**The need.** A short laser pulse heats the electrons in a film of a gold-like metal, and they then cool by giving energy to the lattice, which is at room temperature. You want to model the cooling with one constant coupling factor $G_0$, where $G$ is the power passed to the lattice per kelvin of temperature difference. The true $G$ must stay within 10 percent of $G_0$ throughout. The top of the d band is expected 1.9 eV below the Fermi level, but may lie 0.3 eV higher or lower. Which peak electron temperature $T_e$ do you set?

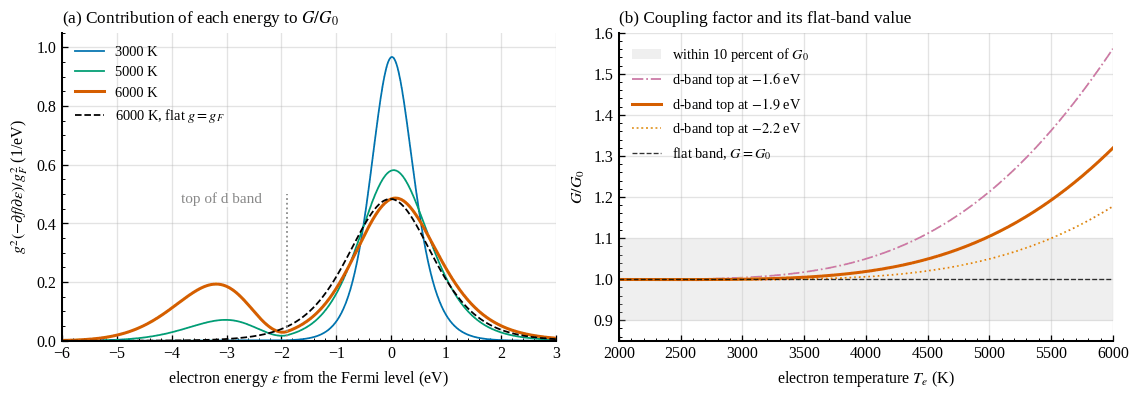

**Find the limit.** The curves in panel (b) come from a model metal with rough inputs: one sp electron per atom and a smooth d band holding ten. The grey strip is your tolerance. All three curves leave it through the top, so the one that leaves first sets the limit. That is the pink curve, for the shallowest d band, and it crosses the edge at about 4400 K.

**Choose.** Set the peak at **4000 K**. There the pink curve has used about half of the tolerance, and 400 K remain before it runs out. Since the electrons only cool from the peak, the rest of the run lies to the left, where the curves are flatter still.

What does this margin mean at the laser? With a flat density of states, the heat stored in the electrons grows as $T_e^2$. Going from 4000 to 4400 K therefore takes $1.1^2 \approx 1.2$ times the energy. Exciting d electrons costs extra, so the absorbed pulse energy may run at least 20 percent high before the limit is reached.

**See what ends the simple formula.** An electron needs a state to start from and a state to end in, so the density of states $g$ enters squared:

$$\frac{G}{G_0}=\int \frac{g^2(\varepsilon)}{g_F^2}\left(-\frac{\partial f}{\partial\varepsilon}\right)d\varepsilon .$$

Here $f$ is the Fermi distribution and $g_F$ is the value of $g$ at the Fermi level. This makes $G/G_0$ the area under a curve in panel (a). The dashed curve, with constant $g$, has area 1.

Now look at the 6000 K curve to the left of the dotted line. Its second hump is about 1.6 eV wide at half height. Multiply that width by the height you read at its peak, then compare the product with the rise above 1 at the right end of the solid orange curve in panel (b). The two nearly agree: the hump supplies the excess.

Yet the dashed curve is almost zero under that hump. Few electrons there can take part, but at the hump's peak $g$ is nearly seven times $g_F$, and the square turns this into a factor of about 46. That is why the constant fails so early. For the expected band position the 10 percent limit comes near 5000 K, where $k_BT_e$ is only 0.43 eV and the d-band top is still more than four times that far from the Fermi level.

**Check the edge before you fix the setting.** Taking the limit from the pink curve covers the position of the d band, and the 400 K are a reserve for the pulse energy. Neither covers the band's shape. Suppose the same ten electrons filled a rectangular band 5.6 eV wide, with its top at the worst position, −1.6 eV. Just below this sharp edge, $g^2/g_F^2$ would be about 50. At 4000 K, $k_BT_e=0.345$ eV, and the share of thermal weight below the edge is about

$$e^{-1.6/0.345}\approx 0.01 .$$

The excess would be roughly $50\times0.01=0.5$, five times the tolerance. So 4000 K is a setting for a d band that rises gradually from its top, as in this model. For a steep edge, the same estimate reaches the tolerance near 3000 K. Set 2700 K instead, where it gives an excess of about 0.05, again half the tolerance.

**Range of the simple formula.** For the smooth band, with d and sp states coupling equally to the lattice vibrations, $G=G_0$ holds within 10 percent up to these peak temperatures:

| What you know about the d-band top | Highest peak $T_e$ |
|---|---|
| only that it lies between −1.6 and −2.2 eV | about 4400 K |
| that it lies at −1.9 eV | about 5000 K |
| that it lies at −2.2 eV | read it from the dotted curve |